\section*{Outphasing loads and compensated power factor in a 28 GHz SiGe amplifier}

\subsection*{Circuit, conventions and result}

Two SiGe amplifier branches at 28 GHz drive the two primaries of a transformer combiner. Each branch output is modelled as an ideal voltage source. The secondaries are connected in series across a load resistance $R_L$, with polarities that make their voltages add. Both transformers are ideal, with $n$ secondary turns per primary turn.

Let $\omega$ be the angular frequency, $t$ the time and $\varphi=\omega t$. The source voltages have the same peak amplitude $V$ and opposite phase shifts:
\begin{equation}
v_1=V\cos(\varphi+\theta),\qquad v_2=V\cos(\varphi-\theta),\qquad 0\le\theta<\frac{\pi}{2}.
\label{eq:sources}
\end{equation}
The angle $\theta$ is the outphasing angle. A source current is positive when it leaves the positive terminal of its source.

The load voltage is $n(v_1+v_2)$, so the load current is $n(v_1+v_2)/R_L$. This current flows through both secondaries, and each primary carries $n$ times as much. Both primaries therefore carry the same current
\begin{equation}
i=\frac{v_1+v_2}{R},\qquad R=\frac{R_L}{n^2}.
\label{eq:common}
\end{equation}
A resistor $R$ connected between the outputs of two grounded sources $v_1$ and $-v_2$ carries the same current. The combiner is thus equivalent to a differential load $R$ with the second source inverted.

A capacitor $C$ is placed in parallel with primary 1 and an inductor $L$ in parallel with primary 2. Their values are set by one dimensionless number $b>0$:
\begin{equation}
\omega C=\frac{b}{R},\qquad \frac{1}{\omega L}=\frac{b}{R}.
\label{eq:comp}
\end{equation}

The result has three parts. Before compensation, the sources see the admittances
\begin{equation}
Y_1=\frac{2\cos^2\theta-j\sin2\theta}{R},\qquad
Y_2=\frac{2\cos^2\theta+j\sin2\theta}{R}.
\label{eq:Y}
\end{equation}
With compensation, both sources have the power factor
\begin{equation}
\lambda=\frac{2\cos^2\theta}{\sqrt{4\cos^4\theta+(\sin2\theta-b)^2}}.
\label{eq:pf}
\end{equation}
For $0<b<1$ it equals one at the two angles that satisfy $\sin2\theta=b$.

\subsection*{First derivation: complex admittances}

Phasors are peak values with time factor $e^{j\omega t}$, so a positive susceptance is capacitive. The sources become $V_1=Ve^{j\theta}$ and $V_2=Ve^{-j\theta}$. Dividing the common current \eqref{eq:common} by $V_1$ gives
\begin{equation}
Y_1=\frac{1}{R}\left(1+\frac{V_2}{V_1}\right)
=\frac{1+e^{-2j\theta}}{R}
=\frac{1+\cos2\theta-j\sin2\theta}{R}.
\end{equation}
Since $1+\cos2\theta=2\cos^2\theta$, this is the first admittance in \eqref{eq:Y}. Dividing by $V_2$ instead replaces $\theta$ by $-\theta$ and gives the second. For $0<\theta<\pi/2$ the leading source sees an inductive load and the lagging source a capacitive one.

The capacitor adds $+jb/R$ to $Y_1$, and the inductor adds $1/(j\omega L)=-jb/R$ to $Y_2$. The compensated admittances are
\begin{equation}
Y_{1c}=\frac{2\cos^2\theta-j(\sin2\theta-b)}{R},\qquad
Y_{2c}=\frac{2\cos^2\theta+j(\sin2\theta-b)}{R}.
\label{eq:Yc}
\end{equation}
They are complex conjugates, so they have the same magnitude and the same real part.

A source of peak voltage $V$ feeding an admittance $Y$ delivers the average power $\tfrac12V^2\,\mathrm{Re}\,Y$. Its apparent power, the product of rms voltage and rms current, is $\tfrac12V^2|Y|$. The power factor is their ratio:
\begin{equation}
\lambda=\frac{\mathrm{Re}\,Y}{|Y|}.
\end{equation}
Inserting either admittance from \eqref{eq:Yc} gives \eqref{eq:pf}.

The real part is positive throughout $0\le\theta<\pi/2$. Hence $\lambda=1$ exactly when the imaginary part vanishes, which requires $\sin2\theta=b$. On this interval $\sin2\theta$ rises from zero to one at $\theta=\pi/4$ and then falls towards zero. For $0<b<1$ there are therefore two solutions:
\begin{equation}
\theta_1=\tfrac12\arcsin b,\qquad \theta_2=\frac{\pi}{2}-\theta_1.
\label{eq:angles}
\end{equation}
For $b=1$ they merge at $\pi/4$, and for $b>1$ there is none.

\subsection*{Second derivation: time averages}

This route uses instantaneous currents and averages over one period, written $\langle\cdot\rangle$. The power factor is defined as
\begin{equation}
\lambda=\frac{\langle v\,i\rangle}{\sqrt{\langle v^2\rangle\langle i^2\rangle}}.
\label{eq:def}
\end{equation}

Adding the two voltages in \eqref{eq:sources} gives the primary current $2(V/R)\cos\theta\cos\varphi$. The capacitor current is $C\,dv_1/dt=-\omega CV\sin(\varphi+\theta)$. With \eqref{eq:comp}, source 1 supplies
\begin{equation}
i_1=\frac{V}{R}\left[2\cos\theta\cos\varphi-b\sin(\varphi+\theta)\right].
\label{eq:i1}
\end{equation}
The inductor current follows from $L\,di_{\mathrm{ind}}/dt=v_2$. Its solution with zero average is $V\sin(\varphi-\theta)/(\omega L)$, so source 2 supplies
\begin{equation}
i_2=\frac{V}{R}\left[2\cos\theta\cos\varphi+b\sin(\varphi-\theta)\right].
\end{equation}
Replacing $\varphi$ by $-\varphi$ turns $v_2$ into $v_1$ and $i_2$ into $i_1$. An average over a full period is unchanged by this replacement, so both sources have the same power factor. It suffices to treat source 1.

Three averages are needed:
\begin{equation}
\langle\cos\varphi\cos(\varphi+\theta)\rangle=\tfrac12\cos\theta,\quad
\langle\cos\varphi\sin(\varphi+\theta)\rangle=\tfrac12\sin\theta,\quad
\langle\cos(\varphi+\theta)\sin(\varphi+\theta)\rangle=0.
\end{equation}
The first and third give the average power of source 1,
\begin{equation}
\langle v_1i_1\rangle=\frac{V^2}{R}\cos^2\theta .
\label{eq:power}
\end{equation}
The capacitor contributes nothing to it. Squaring \eqref{eq:i1} and using the second average gives
\begin{equation}
\langle i_1^2\rangle=\frac{V^2}{2R^2}\left[4\cos^2\theta-2b\sin2\theta+b^2\right].
\end{equation}
Now $4\cos^2\theta=4\cos^4\theta+4\cos^2\theta\sin^2\theta=4\cos^4\theta+\sin^22\theta$. The bracket is therefore $4\cos^4\theta+(\sin2\theta-b)^2$. With $\langle v_1^2\rangle=V^2/2$, the definition \eqref{eq:def} yields \eqref{eq:pf}.

The unity condition follows from the Cauchy--Schwarz inequality. It states that \eqref{eq:def} cannot exceed one, and that it reaches one when the current is a positive constant times the voltage and in no other case. To compare the two waveforms, write $\cos\varphi=\cos\theta\cos(\varphi+\theta)+\sin\theta\sin(\varphi+\theta)$ in \eqref{eq:i1}:
\begin{equation}
i_1=\frac{V}{R}\left[2\cos^2\theta\cos(\varphi+\theta)+(\sin2\theta-b)\sin(\varphi+\theta)\right].
\label{eq:split}
\end{equation}
The current is proportional to $v_1$ when $\sin2\theta=b$, with the positive factor $2\cos^2\theta/R$.

Equation \eqref{eq:split} also yields the admittances. A conductance $G$ in parallel with a susceptance $B$ draws $GV\cos(\varphi+\theta)-BV\sin(\varphi+\theta)$ from $v_1$. Setting $b=0$ and comparing terms gives $G=2\cos^2\theta/R$ and $B=-\sin2\theta/R$, as in \eqref{eq:Y}. For source 2 the reversal of $\varphi$ changes the sign of the sine term, and hence of $B$.

The number of unity angles can be found from the output power. By \eqref{eq:power}, the two sources together deliver $2(V^2/R)\cos^2\theta$, so $p=\cos^2\theta$ is the output power relative to its maximum. Since $\sin2\theta\ge0$ on the chosen interval, $\sin2\theta=b$ is equivalent to its square, $4p(1-p)=b^2$. The roots are
\begin{equation}
p=\frac{1\pm\sqrt{1-b^2}}{2}.
\label{eq:p}
\end{equation}
They are distinct for $0<b<1$, and their sum is one. The two unity points thus lie at relative output powers $p$ and $1-p$.

\subsection*{Power factor between the unity angles}

Let $x=\tan\theta$, and let $q$ be the ratio of the reactive to the real term in \eqref{eq:Yc}:
\begin{equation}
q=\frac{\sin2\theta-b}{2\cos^2\theta}=x-\frac b2(1+x^2),\qquad \lambda=\frac{1}{\sqrt{1+q^2}}.
\end{equation}
This parabola is positive between the unity angles and has its maximum at $x=1/b$, where $q=(1-b^2)/(2b)$. The lowest power factor between the unity angles is therefore
\begin{equation}
\lambda_{\mathrm{dip}}=\frac{2b}{1+b^2}\qquad\text{at}\quad\tan\theta=\frac1b .
\label{eq:dip}
\end{equation}
Beyond $\theta_2$, $q$ decreases without bound and $\lambda$ falls towards zero.

\subsection*{Design example}

Take a model amplifier at 28 GHz with an assumed load $R_L$ of 50 $\Omega$ and an assumed turns ratio $n$ of 1. Then $R$ is 50 $\Omega$. The lower-power unity point is to lie 8 dB below maximum output power. The back-off in decibels is $-20\log_{10}\cos\theta$, which fixes $\theta_2$, and $b=\sin2\theta_2$ is 0.730. Equation \eqref{eq:comp} then gives a capacitance of 0.0830 pF across primary 1 and an inductance of 0.389 nH across primary 2.

The table compares the power factors. Without compensation, $b=0$ in \eqref{eq:pf} gives $\lambda=\cos\theta$.

\begin{center}
\begin{tabular}{lcccc}
Operating point & $\theta$ (degrees) & Back-off (dB) & $\lambda$, $b=0$ & $\lambda$, compensated\\
\hline
Maximum power & 0 & 0 & 1 & 0.939\\
First unity angle & 23.5 & 0.749 & 0.917 & 1\\
Dip & 53.9 & 4.59 & 0.590 & 0.953\\
Second unity angle & 66.5 & 8 & 0.398 & 1\\
Deeper back-off & 75.5 & 12 & 0.251 & 0.459
\end{tabular}
\end{center}

At fixed source voltage and delivered power, the rms source current is proportional to $1/\lambda$. At the second unity angle, compensation therefore reduces this current to a fraction 0.398 of its uncompensated value. At maximum power it increases the current, because there the uncompensated load is already real. In general, compensation raises the power factor when $|\sin2\theta-b|<\sin2\theta$, that is, when $0<b<2\sin2\theta$.

The power factor $\lambda$ is plotted against the outphasing angle $\theta$, with $b$ fixed at the design value 0.730 for the compensated amplifier and at zero for the uncompensated one. The compensated curve starts below the uncompensated one, reaches one at $\theta_1$ and $\theta_2$, and dips only to 0.953 between them. Beyond $\theta_2$ it falls steeply, but it stays above the uncompensated curve over most of the remaining range.

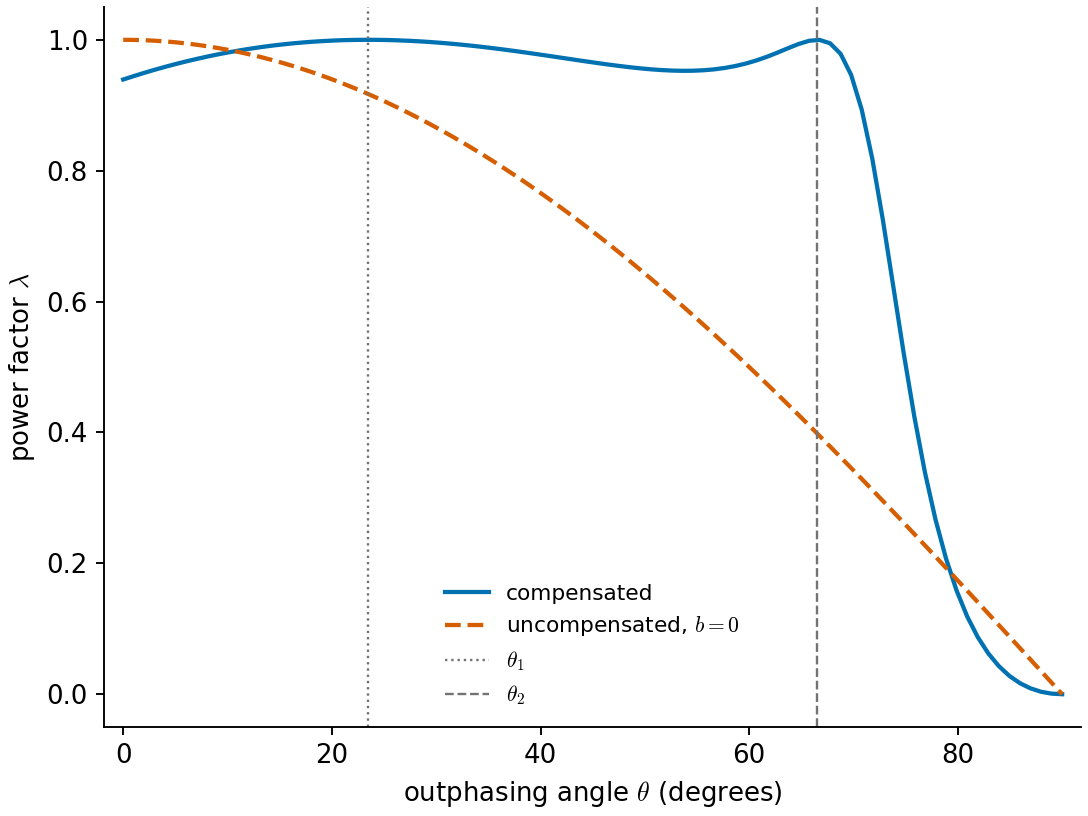

\subsection*{What each route assumes}

\textbf{Both routes} assume ideal transformers, a linear resistive load, lossless compensating elements, and sinusoidal source voltages that do not depend on the current drawn. They also assume equal amplitudes. If $|V_2|/|V_1|=\rho$, the first derivation gives $1+\rho e^{-2j\theta}$ for $RY_1$ and $1+\rho^{-1}e^{2j\theta}$ for $RY_2$. Cancellation then requires $b=\rho\sin2\theta$ at source 1 and $b=\rho^{-1}\sin2\theta$ at source 2. For $\rho\ne1$ and $0<\theta<\pi/2$, one value of $b$ cannot meet both conditions at the same angle.

\textbf{The admittance route} assumes a sinusoidal steady state at one frequency, so that each element is represented by a complex number. It takes the power factor as $\mathrm{Re}\,Y/|Y|$, which rests on voltage and current both being sinusoidal at that frequency.

\textbf{The time-average route} assumes the instantaneous laws of the resistor, capacitor and inductor, and an inductor current without a direct component. It obtains the power factor without using an admittance. Its definition \eqref{eq:def} and the Cauchy--Schwarz condition apply to any periodic voltage and current with finite, nonzero rms values; the sinusoidal form \eqref{eq:sources} enters when the averages are evaluated.